# Why does heat conduction damp longitudinal sound, and why is the low-frequency wave the adiabatic one?

**Question.** I am modelling a plane longitudinal wave at 1 GHz in an isotropic wiring metal at 300 K. Compression changes the temperature, heat flows between crests and troughs, and the wave loses energy. I would like to derive the attenuation coefficient, and to check its factors of 2 by a second method. I am also puzzled by the limits: a slow wave gives heat more time to flow, so why is it the low-frequency wave that is adiabatic? And what happens to shear waves?

---

**Answer.** Let the amplitude fall as $e^{-\Gamma x}$, so that the energy flux falls as $e^{-2\Gamma x}$. For $\omega\ll c^2/a$,

$$\boxed{\Gamma=\frac{\omega^2 a\,(M_S-M_T)}{2M_S c^3}},\qquad M_S-M_T=\frac{T(3\alpha K)^2}{C_e},\qquad a=\frac{k}{C_e}.$$

Here $M_T=K+\tfrac43G$ and $M_S$ are the isothermal and adiabatic longitudinal moduli, $K$ is the isothermal bulk modulus, $G$ the shear modulus, $\alpha$ the linear expansion coefficient, $C_e$ the heat capacity per volume at constant strain, $k$ the thermal conductivity, $\rho$ the density, and $c=\sqrt{M_S/\rho}$.

As for the time available: heat must cross a distance of order $1/q$, where $q$ is the wavenumber. That takes a time of order $1/(aq^2)$, which grows as $\omega^{-2}$ when the frequency falls, while the period grows as $\omega^{-1}$. The slow wave has more time, but its heat has too far to go. The ratio of the two times sets the parameter

$$\Omega=\frac{a\omega}{c^2}.$$

## Common ground: the material law

The reference state is stress-free at uniform temperature $T$. Let $\theta$ be the small temperature deviation, $u$ the displacement along $x$, $\varepsilon=\partial_x u$ the strain, and $\sigma$ the normal stress along $x$, positive in tension.

Free thermal expansion produces the strain $\alpha\theta$ along all three axes at zero stress. Suppressing it takes the stress $-3\alpha K\theta$. Hence, with $\beta=3\alpha K$,

$$\sigma=M_T\varepsilon-\beta\theta .$$

The free energy per volume obeys $dF=-s\,dT+\sigma\,d\varepsilon$. Its Maxwell relation gives $(\partial s/\partial\varepsilon)_T=-(\partial\sigma/\partial T)_\varepsilon=\beta$, and $(\partial s/\partial T)_\varepsilon=C_e/T$. To first order the entropy change per volume is therefore

$$\delta s=\frac{C_e}{T}\theta+\beta\varepsilon .$$

Setting $\delta s=0$ gives the adiabatic temperature change and the adiabatic modulus:

$$\theta=-\frac{T\beta}{C_e}\varepsilon,\qquad M_S=M_T+\frac{T\beta^2}{C_e}.$$

I write $\Delta=M_S-M_T$ and $\delta=\Delta/M_S$.

## Derivation 1: solve the coupled field equations

**Equations.** Momentum balance and Fourier's law, with $T\partial_t s=k\,\partial_x^2\theta$ linearised, give

$$\rho\,\partial_t^2u=M_T\,\partial_x^2u-\beta\,\partial_x\theta,$$

$$C_e\,\partial_t\theta+T\beta\,\partial_t\partial_xu=k\,\partial_x^2\theta .$$

**Plane wave.** Take all fields proportional to $e^{i(qx-\omega t)}$ with real $\omega>0$ and complex $q$, so $\Gamma=\operatorname{Im}q$. The heat equation becomes

$$(-i\omega C_e+kq^2)\,\theta=i\omega T\beta\,\varepsilon
\quad\Longrightarrow\quad
\theta=-\frac{T\beta}{C_e}\,\frac{\varepsilon}{1+iaq^2/\omega}.$$

Inserting this in the momentum equation gives

$$\rho\omega^2=q^2\left[M_T+\frac{\Delta}{1+iaq^2/\omega}\right].$$

**Scaled form.** Let $y=(cq/\omega)^2$. Then $aq^2/\omega=\Omega y$, and division by $M_S$ gives

$$1=y\left[1-\delta+\frac{\delta}{1+i\Omega y}\right].$$

Multiplying by $1+i\Omega y$ and collecting powers,

$$i\Omega(1-\delta)\,y^2+(1-i\Omega)\,y-1=0 .$$

One root tends to 1 as $\Omega\to0$; this is sound. The other grows as $1/\Omega$; it is the thermal wave. The acoustic root is

$$y=\frac{2}{1-i\Omega+\sqrt{(1+i\Omega)^2-4i\delta\Omega}} .$$

For $0<\delta<\tfrac12$ the imaginary part of the radicand, $2\Omega(1-2\delta)$, is positive, so the square root with positive real part follows this branch continuously for all $\Omega>0$.

**Low frequency.** Put $y=1+y_1\Omega+\dots$ in the quadratic. The terms of first order in $\Omega$ give

$$i(1-\delta)+y_1-i=0\quad\Longrightarrow\quad y_1=i\delta .$$

Therefore

$$q=\frac{\omega}{c}\sqrt y=\frac{\omega}{c}\left(1+\frac{i\delta\Omega}{2}+\dots\right),$$

$$\Gamma=\frac{\omega}{c}\,\frac{\delta}{2}\,\frac{a\omega}{c^2}
=\frac{\omega^2a(M_S-M_T)}{2M_Sc^3}.$$

The phase speed tends to $c=\sqrt{M_S/\rho}$: the slow wave is adiabatic.

**High frequency.** Divide the quadratic by $i\Omega$:

$$(1-\delta)y^2-y=\frac{i(y-1)}{\Omega}.$$

For $\Omega\to\infty$ the acoustic root tends to $y_0=1/(1-\delta)=M_S/M_T$. The phase speed becomes $c_T=\sqrt{M_T/\rho}$, the isothermal one. The next term is $y-y_0=i(y_0-1)/\Omega$. Since $(y_0-1)/y_0=\delta$,

$$\Gamma\to\frac{\omega}{c_T}\,\frac{\delta}{2\Omega}=\frac{\Delta\,c_T}{2M_Ta}.$$

The attenuation thus stops growing as $\omega^2$ and reaches a plateau.

**Crossover.** To first order in $\delta$ at fixed $\Omega$, one may set $y=1$ inside the fraction. The effective modulus is then $M_T+\Delta/(1+i\Omega)$, with real part $M_T+\Delta/(1+\Omega^2)$. It lies halfway between the two moduli at $\Omega=1$, which is $\omega=c^2/a$.

## Derivation 2: count the entropy produced

This route does not solve the heat equation. It takes the adiabatic wave as known and asks how much work is lost as heat flows down its temperature gradients.

**Balance of available energy.** Let $e$ be the internal energy per volume, $v=\partial_tu$ the velocity, $j=-k\,\partial_x\theta$ the heat flux, and $T_\ell=T+\theta$ the local temperature. Energy and entropy obey

$$\partial_t\left(\tfrac12\rho v^2+e\right)=\partial_x(\sigma v)-\partial_xj,$$

$$\partial_ts=-\partial_x\left(\frac{j}{T_\ell}\right)+\frac{k(\partial_x\theta)^2}{T_\ell^2}.$$

Subtract $T$ times the second from the first:

$$\partial_t\left(\tfrac12\rho v^2+e-Ts\right)+\partial_x\left(-\sigma v+\frac{j\theta}{T_\ell}\right)=-\frac{Tk(\partial_x\theta)^2}{T_\ell^2}.$$

Why this combination? Because $d(e-Ts)=(T_\ell-T)\,ds+\sigma\,d\varepsilon$ vanishes in the reference state. Apart from a constant, the bracket under $\partial_t$ is quadratic in the deviations. The slow heating of the metal by the wave is itself of second order in the amplitude, so it does not enter this bracket at second order.

**Average over a period.** For a steadily driven wave the time derivative averages to zero at second order, leaving

$$\frac{d}{dx}\left\langle-\sigma v+\frac{j\theta}{T}\right\rangle=-\frac{k}{T}\left\langle(\partial_x\theta)^2\right\rangle .$$

**Insert the adiabatic wave.** With local strain amplitude $\varepsilon_0$ and $q=\omega/c$,

$$\varepsilon=\varepsilon_0\cos(qx-\omega t),\quad v=-c\,\varepsilon,\quad \sigma=M_S\varepsilon,\quad \theta=-\frac{T\beta}{C_e}\varepsilon .$$

The mechanical energy flux is

$$P=\langle-\sigma v\rangle=\tfrac12M_Sc\,\varepsilon_0^2 .$$

The power lost per volume is

$$W=\frac{k}{T}\left(\frac{T\beta}{C_e}\right)^2\frac{q^2\varepsilon_0^2}{2}
=\frac{kT\beta^2q^2\varepsilon_0^2}{2C_e^2}.$$

The remaining flux $\langle j\theta\rangle/T$ equals $k\Gamma\langle\theta^2\rangle/T$ for an amplitude falling as $e^{-\Gamma x}$. Since $\Gamma$ is itself proportional to $k$ at leading order, this term is of order $k^2$ and drops out of a calculation to leading order in $k$.

**Read off the attenuation.** The flux falls as $e^{-2\Gamma x}$, so $2\Gamma P=W$ and

$$\Gamma=\frac{W}{2P}=\frac{kT\beta^2q^2}{2C_e^2M_Sc}
=\frac{\omega^2}{2M_Sc^3}\,\frac{k}{C_e}\,\frac{T\beta^2}{C_e}
=\frac{\omega^2a(M_S-M_T)}{2M_Sc^3}.$$

This agrees with the first derivation, including the factor of 2 between amplitude and energy. The square of the frequency comes from the squared temperature gradient.

## Shear waves

In three dimensions the isotropic material law reads, with $\lambda=K-\tfrac23G$,

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\delta_{ij}+2G\varepsilon_{ij}-\beta\theta\,\delta_{ij},\qquad
\delta s=\frac{C_e}{T}\theta+\beta\,\varepsilon_{kk}.$$

A plane shear wave has $\varepsilon_{kk}=0$. It therefore has no linear temperature source, and $\theta=0$ solves the heat equation. No heat flows and no entropy is produced: thermoelastic conduction leaves the shear wave undamped in this linear theory.

## Numbers for your wave

These are assumed parameters of a model wiring metal, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| $\rho$ | 9000 kg/m³ |
| $K$ | 140 GPa |
| $G$ | 50 GPa |
| $\alpha$ | 2 × 10⁻⁵ K⁻¹ |
| $C_e$ | 3.5 J/(cm³ K) |
| $k$ | 350 W/(m K) |

They give $M_T=$ 207 GPa, $\Delta=$ 6.05 GPa and $\delta=$ 0.0284. The adiabatic speed is 4862 m/s, the isothermal speed 4792 m/s, and $a=$ 1.00 cm²/s.

The crossover $\omega=c^2/a$ lies at the ordinary frequency $\omega/2\pi=$ 37.6 GHz. Your wave at 1 GHz has $\Omega=$ 0.0266, on the adiabatic side. The boxed formula gives $\Gamma=$ 488.4 m⁻¹, and the full acoustic root gives 488.1 m⁻¹. The amplitude falls by a factor $e$ over 2.05 mm.

Across the crossover, the full root gives:

| $\Omega$ | Phase speed (m/s) | $\Gamma$, full root (mm⁻¹) | $\Gamma$, boxed formula (mm⁻¹) |
|---|---|---|---|
| 1/10 | 4861 | 6.85 | 6.91 |
| 1 | 4827 | 358 | 691 |
| 10 | 4793 | 695 | 6.91 × 10⁴ |

The high-frequency plateau is 701 mm⁻¹. At $\Omega=1$ the boxed formula already exceeds the full root, so it must not be carried through the crossover.

The plot below shows both results for $\Gamma$ against the ordinary frequency $\omega/2\pi$, for the model metal at 300 K with the parameters assumed above. The two curves coincide at low frequency and separate around $\Omega=1$, where the full root bends over towards the plateau while the boxed formula keeps rising as $\omega^2$.

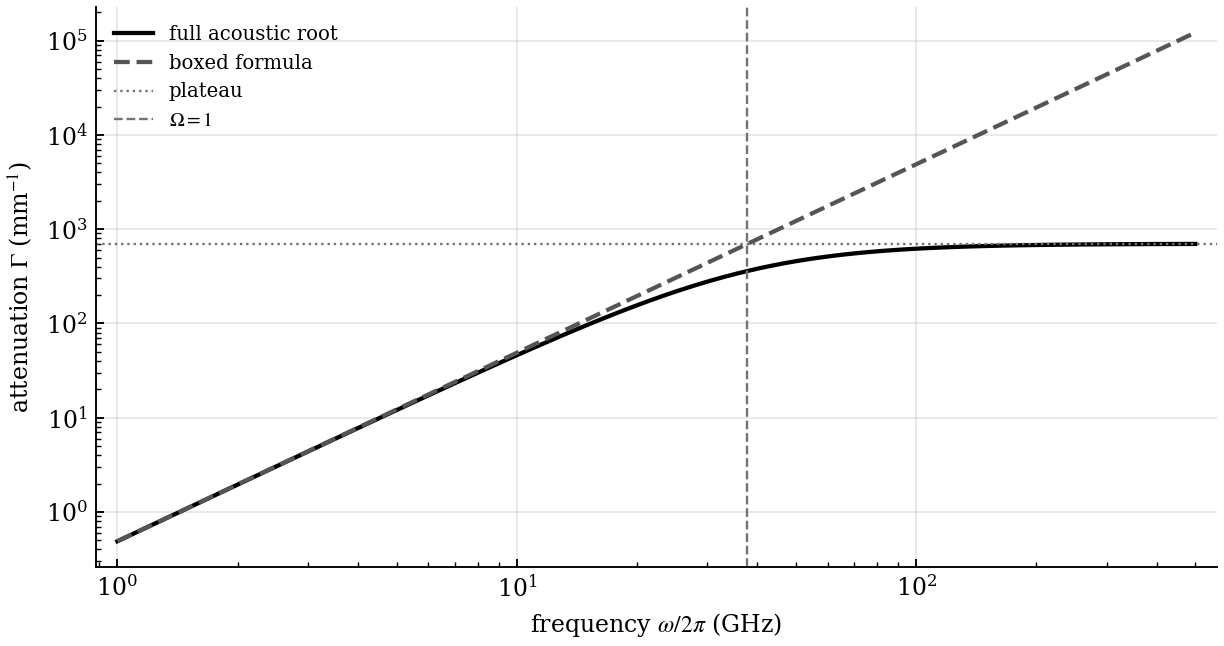

## What each route assumes

**Both routes** assume a homogeneous, isotropic, thermoelastic continuum, a stress-free reference state, small amplitudes, Fourier's law with constant $k$, and a plane wave with no lateral strain. Heat conduction is the sole dissipative process included.

**Derivation 1** assumes in addition that the linear field equations hold at the frequency considered. It needs $\Omega\ll1$ for the boxed formula, but not for the dispersion relation. Within the same continuum premises it therefore also yields the isothermal limit, here for $0<\delta<\tfrac12$.

**Derivation 2** assumes from the start that the wave is adiabatic to leading order, which requires $\Omega\ll1$, and that it is driven steadily. It uses the first and second laws to find the loss. It gives the low-frequency attenuation without a dispersion relation, but it does not give the crossover or the plateau.